Dear colleague,

A deep slit of width $w$, open to a vapour at saturation ratio $S<1$, is full of liquid at equilibrium when $w$ is smaller than the Kelvin width

$$w_K=\frac{2\gamma V_m\cos\theta}{RT\ln(1/S)},$$

while the open surface around it carries no liquid. Here $\gamma$ is the surface tension of the liquid, $V_m$ its molar volume, $\theta$ its contact angle on the walls, $R$ the gas constant and $T$ the temperature. I shall derive both statements for you from five premises and then apply them to a model of tetraethyl orthosilicate (TEOS) condensing in a 10 nm slit.

**Premises**

1. *Geometry.* The slit is cut into a rigid solid with a plane top surface. It has two parallel walls a distance $w$ apart, a closed floor at depth $H$ and sharp edges at its mouth. Its cross-section is uniform, and I consider a length $L$ of it. I take the deep limit, $H/w\to\infty$.

2. *Reservoir.* Solid, liquid and gas share one temperature $T$. The gas is an ideal mixture of the precursor, at partial pressure $p$, and an inert carrier that does not dissolve in the liquid. Your reactor holds $p$ and the total pressure $P$ fixed. Gravity is left out.

3. *Liquid.* The condensate is pure, unreacted precursor. It is incompressible, and it remains a homogeneous liquid at the pressures reached below, negative ones included.

4. *Interfaces.* The interfaces are sharp and have constant free energies per unit area: $\gamma$ for liquid–gas, $\gamma_{sl}$ for solid–liquid and $\gamma_{sg}$ for solid–gas. These do not depend on curvature, on $S$ or on the distance to another interface, and contact lines carry no energy. All faces of the solid are alike. The contact angle, measured through the liquid, lies in $0<\theta<\pi$ and is fixed by Young's equation,

$$\gamma\cos\theta=\gamma_{sg}-\gamma_{sl}. \tag{1}$$

5. *Equilibrium.* The slit exchanges molecules with the reservoir until it reaches the state of lowest grand potential $\Omega$, the potential that is minimised at fixed temperature, volume and chemical potentials. When I say that a slit fills, I mean that the filled state is this equilibrium state.

**Step 1. The pressure in the condensate**

Let $p_{\rm sat}$ be the partial pressure of precursor in equilibrium with a flat liquid surface under the total pressure $P$, with $p_{\rm sat}<P$. I define the saturation ratio as $S=p/p_{\rm sat}$. Writing $\mu_l$ and $\mu_g$ for the molar chemical potentials of the precursor in the liquid and in the gas, the definition of $p_{\rm sat}$ reads

$$\mu_l(P)=\mu_g(p_{\rm sat}). \tag{2}$$

In an ideal gas mixture at constant temperature, $d\mu_g=RT\,dp/p$. Integration from $p_{\rm sat}$ to $p$ gives

$$\mu_g(p)=\mu_g(p_{\rm sat})+RT\ln S. \tag{3}$$

In the liquid, at its own pressure $P_l$, the Gibbs–Duhem relation gives $d\mu_l=V_m\,dP_l$. Since $V_m$ is constant,

$$\mu_l(P_l)=\mu_l(P)+V_m(P_l-P). \tag{4}$$

Liquid that exchanges molecules with the reservoir must have $\mu_l(P_l)=\mu_g(p)$. I equate (3) and (4) and cancel the reference values by (2), which leaves $V_m(P_l-P)=RT\ln S$. The pressure in the liquid therefore falls short of that in the gas by

$$\Delta p\equiv P-P_l=\frac{RT}{V_m}\ln\frac1S. \tag{5}$$

This deficit is positive for $S<1$. The geometry has not entered, so the reservoir imposes the same $\Delta p$ on the condensate in every slit of your wafer.

You can obtain $p_{\rm sat}$ from the vapour pressure $p_0$ of the precursor without carrier, which satisfies $\mu_l(p_0)=\mu_g(p_0)$. Subtracting this from (2) and using the same two integrals gives $V_m(P-p_0)=RT\ln(p_{\rm sat}/p_0)$, or

$$p_{\rm sat}=p_0\exp\frac{V_m(P-p_0)}{RT}. \tag{6}$$

**Step 2. The grand potential of any arrangement of liquid**

A homogeneous phase contributes minus its pressure times its volume to $\Omega$. An interface contributes its free energy per unit area times its area. With gas and liquid volumes $V_g$ and $V_l$, and with areas labelled like the interfaces,

$$\Omega=-PV_g-P_lV_l+\gamma A_{lg}+\gamma_{sl}A_{sl}+\gamma_{sg}A_{sg}.$$

The solid is rigid, so the sums $V_g+V_l$ and $A_{sl}+A_{sg}$ are fixed. The dry state therefore has the grand potential $-P(V_g+V_l)+\gamma_{sg}(A_{sl}+A_{sg})$. Subtracting it gives

$$\Delta\Omega=(P-P_l)V_l+\gamma A_{lg}+(\gamma_{sl}-\gamma_{sg})A_{sl},$$

and with (1) and (5) this becomes

$$\Delta\Omega=\Delta p\,V_l+\gamma A_{lg}-\gamma\cos\theta\,A_{sl}. \tag{7}$$

For $S<1$ the first term is the cost of making liquid from undersaturated vapour, and the second is the cost of its free surface. The third is a gain when $\cos\theta>0$. If $\theta\ge\pi/2$, no term is negative and any liquid raises $\Omega$, so nothing condenses below saturation. From here on I take $\theta<\pi/2$ and $0<S<1$.

**Step 3. The slit**

Let a column of liquid stand in the slit, with its contact lines at a height $z$ above the floor and its meniscus clear of both floor and mouth. Raise the meniscus by $dz$ without changing its shape. The liquid volume grows by $wL\,dz$. The wetted area grows by $2L\,dz$, because there are two walls. The liquid–gas area stays the same. Equation (7) then gives

$$\frac1L\frac{d\Omega}{dz}=f,\qquad f\equiv w\,\Delta p-2\gamma\cos\theta. \tag{8}$$

The slope $f$ does not depend on $z$. If $f<0$, each rise of the meniscus lowers $\Omega$, up to the mouth. If $f>0$, each fall of the meniscus lowers $\Omega$, down to the neighbourhood of the floor. I call the latter state empty, since whatever liquid remains at the floor is an amount that does not grow with $H$.

The grand potentials of the full and the empty slit thus differ by $LHf$ plus contributions from the floor and the mouth. Those contributions are independent of $H$, so in the deep limit the sign of $f$ decides between the two states. The slit is full when $w\,\Delta p<2\gamma\cos\theta$. Inserting (5), I obtain the filling condition

$$\boxed{\,w<w_K=\frac{2\gamma V_m\cos\theta}{RT\ln(1/S)}\,} \tag{9}$$

At $w=w_K$ the slope vanishes, and the meniscus can rest at any height along the walls: liquid and vapour coexist in the slit. You can read the origin of the threshold from (8). The cost of the liquid is proportional to the width, whereas the gain from wetting two walls is independent of it.

**Step 4. The meniscus**

Mechanical equilibrium gives a second route to (9) and also fixes the shape of the liquid surface. Let $x$ run across the slit from $-w/2$ to $w/2$, and let $\zeta(x)$ be the height of the meniscus, with the liquid below it. The surface is straight along the slit, so one principal curvature is zero. With primes for derivatives in $x$, the Young–Laplace equation is

$$\Delta p=\frac{\gamma\,\zeta''}{(1+\zeta'^2)^{3/2}}=\gamma\,\frac{d}{dx}\frac{\zeta'}{\sqrt{1+\zeta'^2}}. \tag{10}$$

The curvature is constant, and the symmetric solution is a circular arc, concave towards the gas:

$$\zeta(x)=\zeta(0)+r-\sqrt{r^2-x^2},\qquad r=\frac{\gamma}{\Delta p}=\frac{\gamma V_m}{RT\ln(1/S)}. \tag{11}$$

Suppose that the arc meets the walls at an angle $\varphi$, measured through the liquid. Then $\zeta'=\pm\cot\varphi$ at $x=\pm w/2$, and the ratio $\zeta'/\sqrt{1+\zeta'^2}$ takes the values $\pm\cos\varphi$ there. Integrating (10) from wall to wall gives

$$w\,\Delta p=2\gamma\cos\varphi. \tag{12}$$

A contact line that is free to slide on a plane wall is at rest when $\varphi=\theta$. Equation (12) then requires $w=2r\cos\theta=w_K$, in agreement with Step 3.

In a narrower slit the meniscus rises until its contact lines reach the edges of the mouth. An edge has no single tangent plane, so Young's equation does not fix the angle there. The angle takes instead the value $\varphi_m$ that (12) demands, and (11) gives the depth $d$ of the centre of the meniscus below the top surface:

$$\cos\varphi_m=\frac{w}{2r}=\frac{w}{w_K}\cos\theta,\qquad d=r-\sqrt{r^2-\frac{w^2}{4}}. \tag{13}$$

For $w<w_K$ this gives $\theta<\varphi_m<\pi/2$. By (8) and (12), lowering the meniscus from the mouth by a distance $\delta$ raises $\Omega$ by $2\gamma L\delta(\cos\theta-\cos\varphi_m)$, which is positive. The liquid therefore does not retreat. The next step shows that it does not overflow either.

**Step 5. The open surface**

Consider a body of liquid of any shape and of volume $V>0$ lying above the plane of the top surface. Let it rest on solid over an area $A_s$ and join the liquid in a slit over an area $A_m$; for a drop or film far from any slit, $A_m=0$. Its free surface, of area $A_f$, covers this footprint. Projection onto a plane cannot increase an area, so $A_f\ge A_s+A_m$.

Now remove the body. Its volume and its free surface disappear, the area $A_s$ becomes dry, and a new liquid–gas surface of area $A_m$ is exposed. By (7),

$$\Omega_{\rm with}-\Omega_{\rm without}=\Delta p\,V+\gamma(A_f-A_m)-\gamma A_s\cos\theta\ \ge\ \Delta p\,V+\gamma A_s(1-\cos\theta)>0. \tag{14}$$

The last inequality holds because $\Delta p>0$ and $\cos\theta<1$. Removing the body thus lowers $\Omega$, whatever its shape. For $S<1$ the equilibrium state has no drop or film on the open surface and no mound above a filled slit.

**Step 6. The window for selective filling**

In your reactor the width is fixed and $S$ is the control. Solving (9) for $S$ shows that a slit of width $w$ is full when $S$ exceeds

$$S_K(w)=\exp\left(-\frac{2\gamma V_m\cos\theta}{RT\,w}\right). \tag{15}$$

This threshold is below unity and increases with $w$. Together with (14), it gives the window $S_K(w)<S<1$, in which the slit is full and the open surface is free of liquid. As you raise $S$ through a sequence of equilibrium states, the slits fill in order of increasing width. To fill a slit of width $w$ and leave one of width $w_2>w$ empty, you need

$$S_K(w)<S<S_K(w_2)=S_K(w)^{\,w/w_2}. \tag{16}$$

The last equality follows because, by (15), the product $w\ln(1/S_K)$ is the same for all slits with the same walls at the same temperature. One measured threshold therefore fixes the others, without separate knowledge of $\gamma$, $V_m$ and $\theta$. Logarithmic differentiation of (9) at fixed temperature gives the response of the Kelvin width to the precursor supply,

$$\frac{\partial\ln w_K}{\partial\ln S}=\frac{1}{\ln(1/S)}, \tag{17}$$

which grows without bound as $S$ approaches unity.

**Illustration: a model of TEOS in a 10 nm slit**

Take $T$ = 300 K, $P$ = 10000 Pa and $w$ = 10 nm. I represent TEOS on these walls by a model liquid with four assumed parameters: $\gamma$ = 0.02 N/m, $V_m$ = 220 cm³/mol, $\theta$ = 20° and $p_0$ = 200 Pa. The numbers that follow belong to this model.

By (6), the carrier raises $p_{\rm sat}$ above $p_0$ by 0.086 %. The length that sets the scale in (9) and (15) is $2\gamma V_m\cos\theta/RT$ = 3.32 nm. The slit therefore fills above $S_K$ = 0.718, which corresponds to a precursor partial pressure of 144 Pa.

Suppose that you operate at $S$ = 0.85, that is, at $p$ = 170 Pa. Equation (5) gives $\Delta p$ = 1.84 MPa. This exceeds $P$, so the condensate is under tension. In (8) the cost of the liquid is $w\,\Delta p$ = 18.4 mJ/m², and the gain from the walls is $2\gamma\cos\theta$ = 37.6 mJ/m². The slope is negative, $f$ = −19.2 mJ/m², and the slit is full. By (11) and (13), its meniscus has a radius of 10.9 nm, meets the walls at the mouth at 62.6° and dips 1.22 nm below the top surface.

The Kelvin width at this operating point is $w_K$ = 20.4 nm, and by (17) a small relative change of $S$ changes it by 6.15 times that relative amount. A neighbouring slit of width 50 nm is wider than $w_K$ and stays empty; its own threshold is $S_K$ = 0.936. For any $S$ between 0.718 and 0.936, the model thus gives you a full 10 nm slit beside an empty 50 nm slit, with no liquid on the open surface.

The plot compares the Kelvin width (9), as a function of $S$ for the model liquid at 300 K, with the widths of your two slits; a slit is full wherever the curve lies above its line. The curve crosses $w$ = 10 nm at $S$ = 0.718 and $w_2$ = 50 nm at $S$ = 0.936. Your operating point, $S$ = 0.85, lies between these crossings, where only the narrow slit is full.

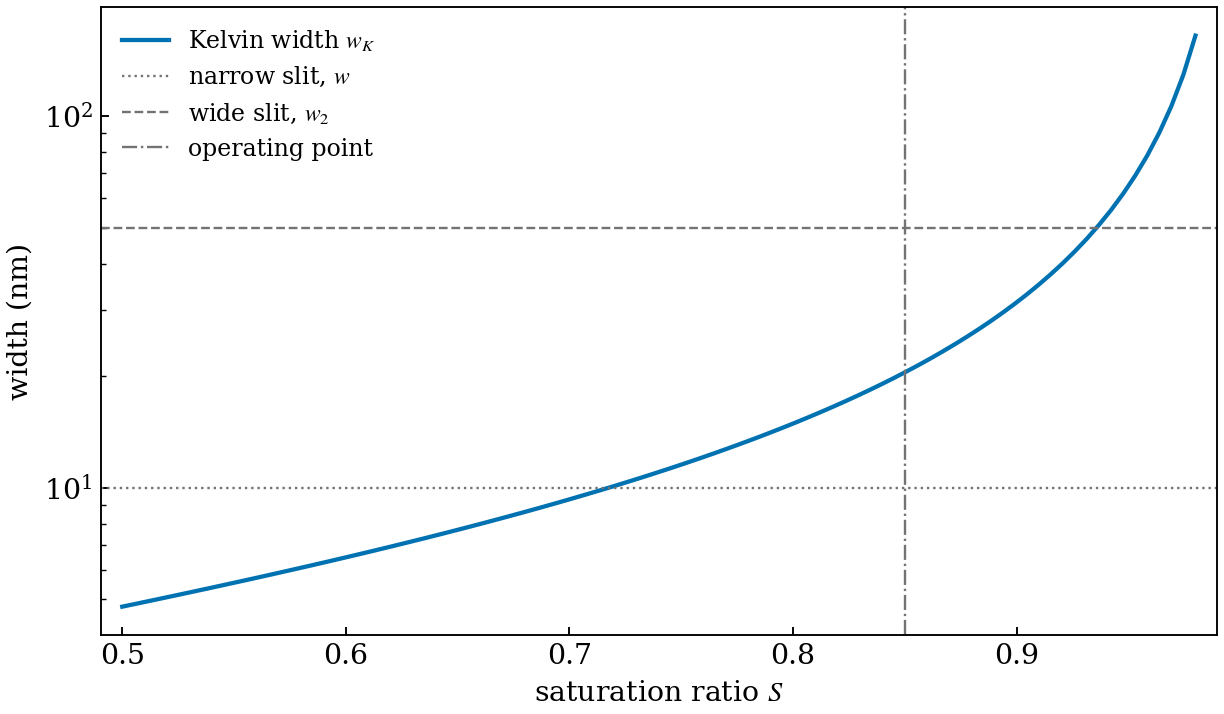

